A hole trapped beside an aluminium vacancy in AlN can sit on any of four nitrogen neighbours, A to D. Their p orbitals are modelled as pointing to the corners of a tetrahedron. In the cold the hole stays put, and its spin resonance line depends on the direction of that site's axis. The curves come from a model with rounded energies and omit nitrogen hyperfine splitting.

The magnetic field turns in the plane of axes A and B. $B_\perp$ is the resonance field for a site whose axis is perpendicular to the magnetic field. At angle $\beta$ to the axis, the line lies very nearly $R(1+\cos2\beta)$ above $B_\perp$: the height of a point on a circle of radius $R$.

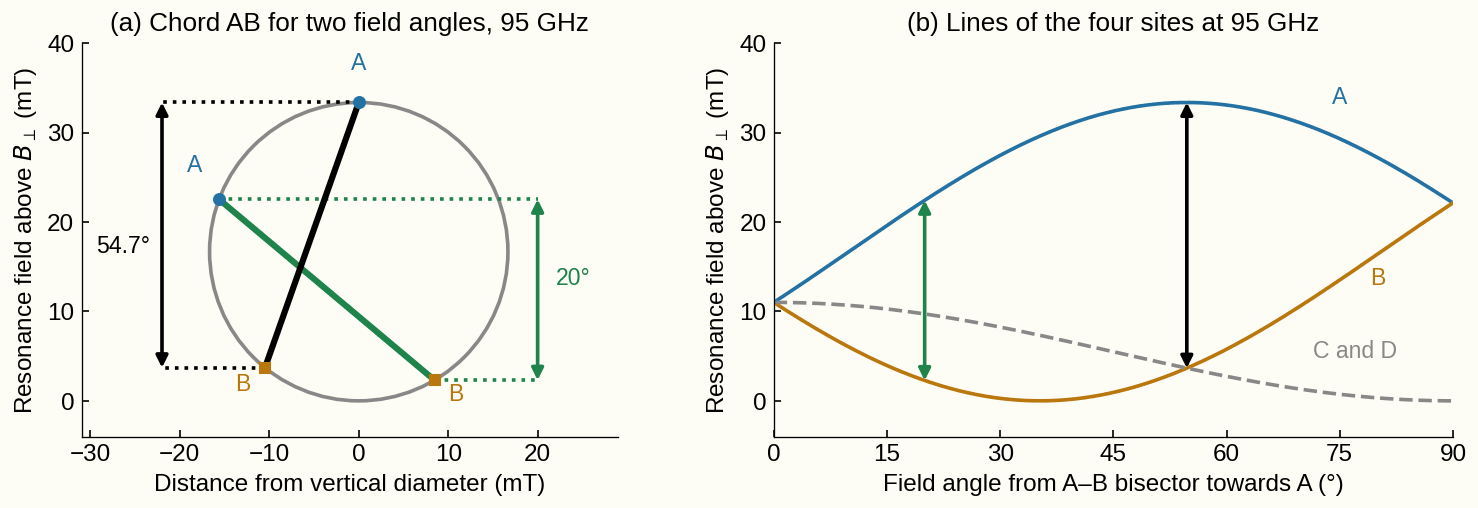

**Exercise**

You want a hole's move from A to B to shift its line as far as possible. The field now points along A (black chord).

1. Use the black chord to choose the best field angle and find the shift there. Check your choice with the green chord.
2. What does the new setting do for telling B from C and D?

**Solution**

1. Measured in one turning sense, $\beta$ changes equally for A and B when the field turns, so both points move the same way round the circle, by twice the field's turn. The chord therefore rotates rigidly. Its vertical extent is the line shift, so the best chord is upright.

 The black chord spans about 10.5 mT across and 29.5 mT up. Its length is $\sqrt{10.5^2+29.5^2}\approx31$ mT, and it leans from the vertical by $\arctan(10.5/29.5)\approx20^\circ$. The field must turn back by half of this: $54.7^\circ-10^\circ\approx45^\circ$.

 The green chord spans about 24 mT across and 20 mT up, so it leans $50^\circ$ the other way. This gives $20^\circ+25^\circ=45^\circ$, with the same length. **Choose 45°, for a shift of about 31 mT.**

2. In panel (b), the orange and dashed curves cross at the black arrow: a field along A makes equal angles with the other three axes. At 45° they are 4 to 5 mT apart, so B's line centre now differs from that of C and D, which still coincide.